Dear Clara,

Five temperature readings, one on a bare lead and four on coated leads, together with the heat given off per unit length, yield the conductivity k of the coating, the heat transfer coefficient h at the outer surface, and the coating radius that cools the lead best. The system is a model of a copper lead coated with epoxy in a dielectric liquid. All readings are made for this exercise and rounded as data are, so the inferred values belong to the model.

THE PROBLEM

The bare lead has radius a = 0.25 mm. Four further leads with the same metal radius carry coatings of outer radius r. Each lead gives off the same heat per unit length, q = 10 W/m, through its side. In the steady state, θ is the temperature of the metal surface minus that of the bulk liquid:

r = 0.25 mm (bare): θ = 26.4 K
r = 0.5 mm: θ = 17.7 K
r = 1.0 mm: θ = 15.0 K
r = 2.0 mm: θ = 16.2 K
r = 4.0 mm: θ = 18.5 K

The errors of θ are independent and Gaussian, with standard deviation σ = 0.2 K, rounding included. The power setting is the same in all runs, and its value q has a relative standard error of 2 percent, independent of the errors of θ. The radii are taken as exact. Find k, h and the best outer radius, with their standard errors.

THE MODEL

I assume long leads without axial heat flow, perfect contact between metal and coating, no heat source in the coating, and constants k and h that are the same for all five leads, with h also holding for the bare one.

The heat q crosses every cylinder of radius s in the coating, so q = −2πs k dT/ds. Integration from a to r gives a temperature drop of q ln(r/a)/(2πk). At the outer surface q = 2πr h ΔT, which adds a drop of q/(2πr h). The sum is

θ(r) = A u + B v, with u = ln(r/a), v = a/r,
A = q/(2πk), B = q/(2πa h).

A and B are temperatures, and θ is linear in both. B is the rise of the bare lead. The derivative is

dθ/dr = A/r − aB/r² = (A/r²)(r − r_c), with r_c = aB/A = k/h.

It is negative below r_c and positive above. If a < r_c, a growing coating first lowers θ, down to a minimum at r = r_c, and then raises it. If a ≥ r_c, every added layer raises θ. Since q is fixed, the same holds for the total thermal resistance θ/q.

THE FIT

Write Suu, Suv and Svv for the sums of u², uv and v² over the five leads, and Suθ and Svθ for the sums of uθ and vθ. Setting the derivatives of Σ(θ − Au − Bv)² with respect to A and B to zero gives

A Suu + B Suv = Suθ,
A Suv + B Svv = Svθ.

With D = Suu Svv − Suv², the solution is

A = (Svv Suθ − Suv Svθ)/D,
B = (Suu Svθ − Suv Suθ)/D.

D is positive by the Cauchy–Schwarz inequality, because the lists of u and v are not proportional. The bare lead alone has u = 0, which makes D = 0 and leaves A undetermined.

The readings give A = 6.12 K and B = 26.5 K. Hence

k = q/(2πA) = 0.260 W/(m K),
h = q/(2πaB) = 240 W/(m² K),
r_c = aB/A = 1.082 mm.

To test the model, take χ² = Σ(θ − Au − Bv)²/σ² = 2.66. Five readings minus two fitted parameters leave 3 degrees of freedom, for which the probability of a larger value is

erfc(√(χ²/2)) + √(2χ²/π) exp(−χ²/2) = 0.45.

This exceeds a chosen rejection level of 5 percent, so the test does not reject the model.

The fitted θ(r) falls steeply from the bare lead to a shallow minimum at r_c, then rises slowly. It is plotted with your five readings and its two parts, the drop Au across the coating and the drop Bv at the outer surface, for a = 0.25 mm and q = 10 W/m. As r grows, the coating's part rises while the surface's part falls.

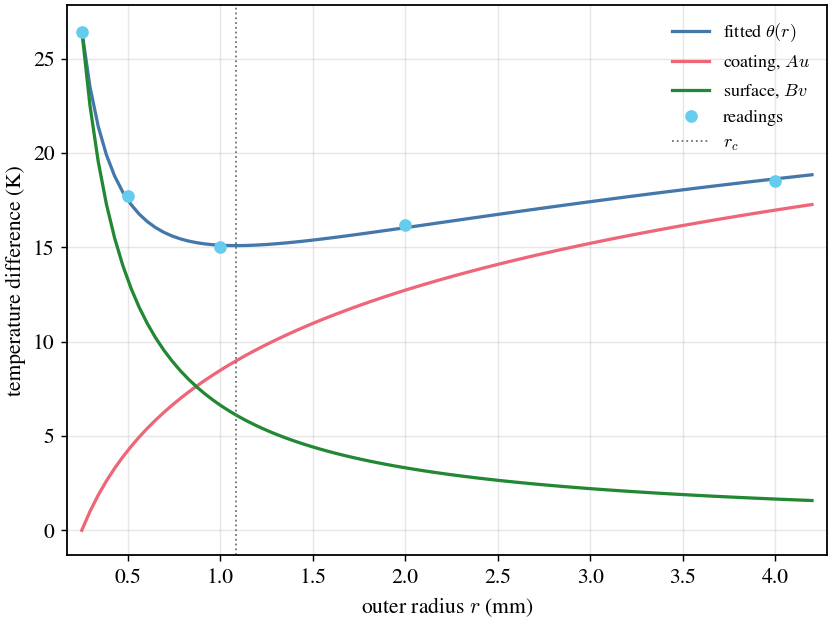

HOW THE ERRORS CARRY THROUGH

A and B are linear in the readings. Errors δθ therefore shift them by

δA = Σ(Svv u − Suv v) δθ/D,
δB = Σ(Suu v − Suv u) δθ/D.

Squaring, multiplying and averaging with independent errors gives

var A = σ² Svv/D, var B = σ² Suu/D, cov(A,B) = −σ² Suv/D.

The standard errors are 0.055 K for A and 0.18 K for B. No u is negative and every v is positive, so Suv > 0 and the covariance is negative: errors that raise A tend to lower B.

For the derived quantities I keep first order in the errors:

δk/k = δq/q − δA/A,
δh/h = δq/q − δB/B,
δr_c/r_c = δB/B − δA/A.

The error of q is absent from the last line, because r_c = aB/A does not contain q. The relative variance of r_c is

σ²/D × [Svv/A² + Suu/B² + 2Suv/(AB)].

The plus sign before the last term comes from the negative covariance. In the ratio B/A the two errors tend to reinforce each other.

Relative standard errors, first from the readings of θ alone, then with the error of q included:

k: 0.89 percent, then 2.2 percent
h: 0.68 percent, then 2.1 percent
r_c: 1.2 percent in both cases

From the temperatures alone, r_c is less well known than k or h. Once the power error enters, it is better known than either.

THE ANSWER

k = 0.260 ± 0.0057 W/(m K)
h = 240 ± 5.1 W/(m² K)
r_c = 1.082 ± 0.014 mm

The metal radius a lies below r_c by 62 standard errors, so this lead belongs to the case in which a coating first improves the cooling. The lowest reading is at r = 1.0 mm, but the fitted minimum lies 6.1 standard errors further out. The fit locates the minimum between the radii you sampled.

WHAT THE BEST COATING GIVES

Inserting r = r_c into θ(r) yields

θ_min = A[1 + ln(B/A)] = 15.1 K,

which is 56.9 percent of the fitted rise of the bare lead at the same power setting. Its error follows from

δθ_min = ln(B/A) δA + (A/B) δB.

Both coefficients are positive here, since B > A, so the negative covariance now reduces the variance:

var θ_min = σ²/D × [Svv ln²(B/A) − 2Suv (A/B) ln(B/A) + Suu (A/B)²].

The standard error is 0.080 K.

Suppose now that you coat a lead to r = r_c(1 + ε) instead of r_c. The excess temperature is

θ − θ_min = A[ln(1 + ε) − ε/(1 + ε)] = Aε²/2 + terms of order ε³.

The first-order term vanishes because r_c is a minimum. With ε equal to the relative standard error of r_c, the full expression gives 4.7 × 10⁻⁴ K, less than the error σ of a single reading. For choosing the coating, the five readings therefore fix r_c closely enough that a miss by one standard error would not stand out in one further measurement.